Free-carrier limit on the pulling rate of gallium oxide crystals

The claim I want to establish is

v_max = (G/ρH) [k + 16n²σT³/(3a)].

If free carriers supply the absorption, a is proportional to their density N, so the second term in the bracket falls as 1/N.

Conventions

I put z = 0 at a flat solid–melt interface and let z increase upward into the crystal. All fields depend on z alone. The crystal moves upward at speed v relative to the interface; this is the pulling rate when the interface stays at a fixed height in the laboratory. G is positive and means −dT/dz, read at a plane P in the crystal. T is the temperature at P.

The other symbols are:

k: lattice thermal conductivity along z
ρ: crystal density
H: latent heat per mass, positive on melting
c: specific heat of the crystal
n: refractive index, real, isotropic and independent of frequency
σ: Stefan–Boltzmann constant
c₀: speed of light in vacuum
a_ω: absorption coefficient for intensity at angular frequency ω, net of stimulated emission
B_ω: Planck intensity in vacuum per unit ω, so that ∫B_ω dω = σT⁴/π

The Rosseland coefficient a is a harmonic mean:

1/a = ∫(1/a_ω)(∂B_ω/∂T)dω / ∫(∂B_ω/∂T)dω.

I place P many absorption lengths above the interface and many below the top of the crystal. The radiation at P then comes from crystal near P. The temperature drop from the interface, at T_m, to P is ΔT = T_m − T. The melt delivers a heat flux q_m ≥ 0 to the region below P, counted relative to melt at T_m. No heat crosses the side wall between the interface and P.

ROUTE 1: transfer equation and a box fixed to the interface

Step 1. Intensity.
Let μ be the cosine of the angle between a ray and +z. In a medium in local thermal equilibrium the source is S = n²B_ω(T), and the intensity obeys

μ dI/dz = a_ω(S − I).

I rewrite this as I = S − (μ/a_ω)dI/dz and substitute the right side into itself, with a_ω uniform over the few absorption lengths that matter:

I = S − (μ/a_ω)S′ + (μ²/a_ω²)S″ − (μ³/a_ω³)S‴ + …

Primes mean derivatives with respect to z.

Step 2. Flux at one frequency.
The upward flux is 2π∫μI dμ from μ = −1 to 1. Terms of I even in μ cancel. The first odd term contains ∫μ²dμ = 2/3 and the next contains ∫μ⁴dμ = 2/5, so

q_ω = −(4π/3a_ω)S′ − (4π/5a_ω³)S‴ − …

The second term divided by the first is 3S‴/(5a_ω²S′). Optical thickness here means that this ratio is small. I keep the first term.

Step 3. Sum over frequency.
Since S′ = n²(∂B_ω/∂T)(dT/dz) and dT/dz = −G,

q_r = (4πn²G/3) ∫(1/a_ω)(∂B_ω/∂T)dω.

By the definition of a, the integral equals (1/a) d(σT⁴/π)/dT = 4σT³/(πa). Therefore

q_r = k_r G, with k_r = 16n²σT³/(3a).

Fourier's law adds the lattice flux kG. The total upward flux at P is KG, with K = k + k_r.

Step 4. Energy balance.
I draw a box around the interface. Its top is P, its bottom lies in the melt, and it stays at rest relative to the interface. In steady growth a mass ρv per area and time enters as melt and leaves as crystal. I leave kinetic and gravitational energy out of the budget. Enthalpy in equals enthalpy out:

ρv h_melt(T_m) + q_m = ρv h_crystal(T) + KG.

The specific enthalpies differ by H at the transition and by cΔT on cooling from T_m to T, with c constant over this interval. Hence

ρv(H + cΔT) = KG − q_m.

Step 5. Limit.
Both q_m and cΔT are non-negative, so v ≤ KG/(ρH). The bound is approached when q_m ≪ KG and cΔT ≪ H. This gives

v_max = (G/ρH)[k + 16n²σT³/(3a)].

Step 6. Carrier density.
If free carriers alone absorb, a_ω = N s_ω, where s_ω is an absorption cross-section per carrier. I take s_ω as independent of N. Then N leaves the harmonic mean as a factor:

1/a = (1/N)⟨1/s_ω⟩,

where the brackets denote the average with weight ∂B_ω/∂T. So k_r ∝ 1/N at fixed T and n. The lattice term k, held fixed, does not change.

ROUTE 2: counting photon flights and following a closed piece of material

Here I write no equation for the intensity. I count where energy is emitted and where it is absorbed.

Step 1. One flight.
Thermal emission at frequency ω releases, per volume and time, the power

E(z) = 4πa_ω n²B_ω(T(z)).

Each packet leaves in a random direction and is absorbed after a path r with probability density a_ω exp(−a_ω r). Let ζ = rμ be its displacement along z. Directions are isotropic, so ⟨μ²⟩ = 1/3. The exponential law gives ⟨r²⟩ = 2/a_ω². The two factors are independent:

⟨ζ⟩ = 0, ⟨ζ²⟩ = 2/(3a_ω²).

Step 2. Crossings.
I put a local coordinate w = 0 at P and let E = E₀ + E′w over the reach of the flights. A packet emitted a distance w below P crosses upward if ζ > w. One emitted a distance w above P crosses downward if ζ < −w. These probabilities are equal; call them p(w). Up minus down is

q_ω = ∫₀^∞ [(E₀ − E′w) − (E₀ + E′w)] p(w)dw = −2E′∫₀^∞ w p(w)dw.

The uniform part cancels. Integration by parts turns ∫w p(w)dw into half the contribution of positive ζ to ⟨ζ²⟩. By symmetry that contribution is ⟨ζ²⟩/2, so the integral is ⟨ζ²⟩/4 and

q_ω = −E′⟨ζ²⟩/2.

Step 3. Radiative conductivity.
With a_ω uniform near P, E′ = −4πa_ω n²(∂B_ω/∂T)G. Therefore

q_ω = 4πa_ω n²(∂B_ω/∂T)G × 1/(3a_ω²) = (4πn²/3a_ω)(∂B_ω/∂T)G.

One power of a_ω comes from emission and two inverse powers come from the squared flight length. Summing over ω with ∫B_ω dω = σT⁴/π and the harmonic mean a gives q_r = 16n²σT³G/(3a). Lattice conduction adds kG.

Step 4. A closed piece of material.
I now move with the crystal. I mark a column of cross-section A whose top coincides with P at the chosen instant and whose bottom lies in melt at T_m. No matter enters or leaves this column. At constant pressure its enthalpy changes by the net heat received.

During dt the interface advances by v dt into the melt. The mass ρAv dt freezes, which lowers the enthalpy by ρAvH dt. The crystal already present also cools. In a profile that is steady relative to the interface, a material point rises through the profile at speed v, so its temperature falls at the rate v(−dT/dz). Integrating from the interface to P gives a further enthalpy loss ρcAvΔT dt.

The column receives q_mA dt at the bottom and gives up (kG + q_r)A dt at the top. Thus

−ρAv(H + cΔT) = q_mA − (kG + q_r)A.

With q_m ≪ kG + q_r and cΔT ≪ H,

v_max = (kG + q_r)/(ρH) = (G/ρH)[k + 16n²σT³/(3a)].

Step 5. Carrier density.
With N carriers per volume, each of cross-section s_ω, emission is proportional to N s_ω and ⟨ζ²⟩ is proportional to 1/(N s_ω)². Their product is proportional to 1/(N s_ω) at every frequency. The summed radiative flux therefore falls as 1/N. More carriers emit more often, but the shorter flights enter squared.

A CARRIER MODEL FOR THE BOULE

To get numbers I need s_ω. I use the Drude model with effective mass m and scattering time τ. For a field varying as exp(−iωt), the equation m du/dt = −eE_f − mu/τ, where E_f is the field and u the drift velocity, gives the conductivity

Σ(ω) = Ne²τ/[m(1 − iωτ)].

Its real part is Ne²τ/[m(1 + ω²τ²)]. For weak damping, with the carrier contribution to the real index neglected, the intensity absorption is ReΣ/(ε₀nc₀), so

s_ω = s₀/(1 + ω²τ²), s₀ = e²τ/(mε₀nc₀).

Let x = ħω/(k_BT) and θ = k_BTτ/ħ. The weight ∂B_ω/∂T is proportional to x⁴eˣ/(eˣ − 1)². Its integral over x is 4π⁴/15, and with an extra factor x² the integral is 16π⁶/21. Their ratio is 20π²/7. Hence

a = N s₀/(1 + 20π²θ²/7).

I treat a model oxide boule of the gallium oxide kind. The diameter is 50 mm and G is 10 K/cm. All the following material parameters are assumed: T = 2100 K, k = 4 W/(m K), n = 2, ρ = 6000 kg/m³, H = 5 × 10⁵ J/kg, c = 700 J/(kg K), m = 0.3 electron masses and τ = 2 × 10⁻¹⁵ s. The three carrier densities below are assumed too.

N = 10¹⁸ cm⁻³: a = 37.1 cm⁻¹, k_r = 3.02 W/(m K), v_max = 8.42 mm/h
N = 3 × 10¹⁸ cm⁻³: a = 111 cm⁻¹, k_r = 1.01 W/(m K), v_max = 6.01 mm/h
N = 10¹⁹ cm⁻³: a = 371 cm⁻¹, k_r = 0.302 W/(m K), v_max = 5.16 mm/h

These limits belong to the model. They can be collected in one form:

v_max = v_k(1 + N*/N), v_k = kG/(ρH), N* = 16n²σT³N/(3ka).

Since a/N is fixed, N* is independent of N. It is the density at which lattice and radiation carry equal heat. Here N* = 7.54 × 10¹⁷ cm⁻³ and v_k = 4.80 mm/h. Raising N lowers the limit toward v_k.

How closely does the limit approach the lattice value v_k as carriers are added? The figure shows v_max against N for the model boule, with T = 2100 K, G = 10 K/cm and the other material parameters held fixed. The curve falls steeply at first and then flattens; at N = 10¹⁹ cm⁻³ it still lies 7.5 percent above v_k.

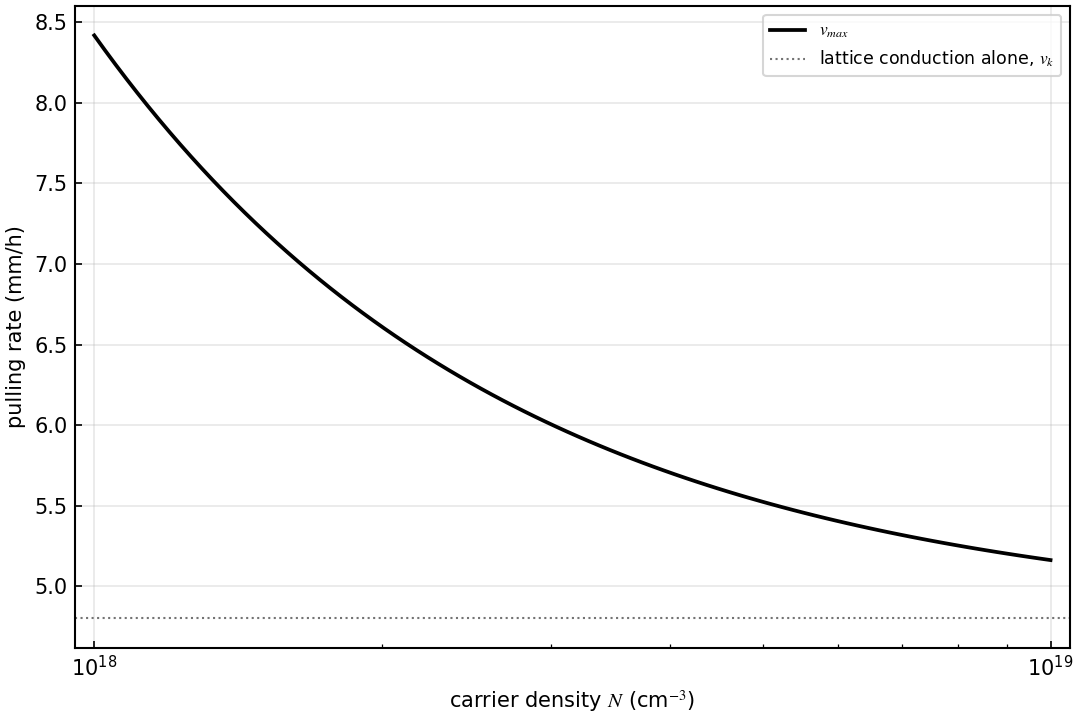

I check optical thickness at the lowest density, where the flights are longest. Since s_ω falls with frequency, I look at x = 20: the boule radius there is 7.25 absorption lengths. Higher frequencies carry 0.023 percent of the radiative flux.

For the sensible heat I put P an assumed 10 mm above the interface and take the gradient as uniform down to it. Then cΔT/H is 1.4 percent, the relative amount by which the latent-heat term is increased.

The diameter cancels from v_max but sets the power. At the lowest density the latent heat released over the full cross-section is 13.8 W at v_max.

WHAT EACH ROUTE ASSUMES

Shared premises:

1. Growth is steady, the interface is flat, and no heat crosses the side wall below P.
2. Matter and radiation are in local thermal equilibrium, with emission fixed by absorption through Kirchhoff's law. Scattering of light is absent.
3. Lattice conduction follows Fourier's law and adds to the radiative flux.
4. P lies many absorption lengths from the interface and from the top of the crystal, at the frequencies that carry the flux.
5. The melt supplies no heat in the limiting case, and cΔT is small compared with H.
6. The 1/N law needs free carriers to dominate absorption at those frequencies, with s_ω, n, T and k held fixed as N changes.

Route 1 assumes that the intensity can be expanded in powers of the absorption length. It needs the higher source derivatives to be small in the sense of Step 2. Its energy balance uses an open box with steady flows of mass and enthalpy.

Route 2 assumes independent flights with isotropic emission and an exponential distribution of lengths. It needs the emitted power to vary linearly over the reach of those flights. Its energy balance uses a closed column at constant pressure and the cooling of each material point as it moves through the steady profile.

The flux calculations thus start from a differential equation in one case and from flight statistics in the other. The energy balances use open and closed systems respectively. Both give the same coefficient 16/3 and the same latent-heat denominator.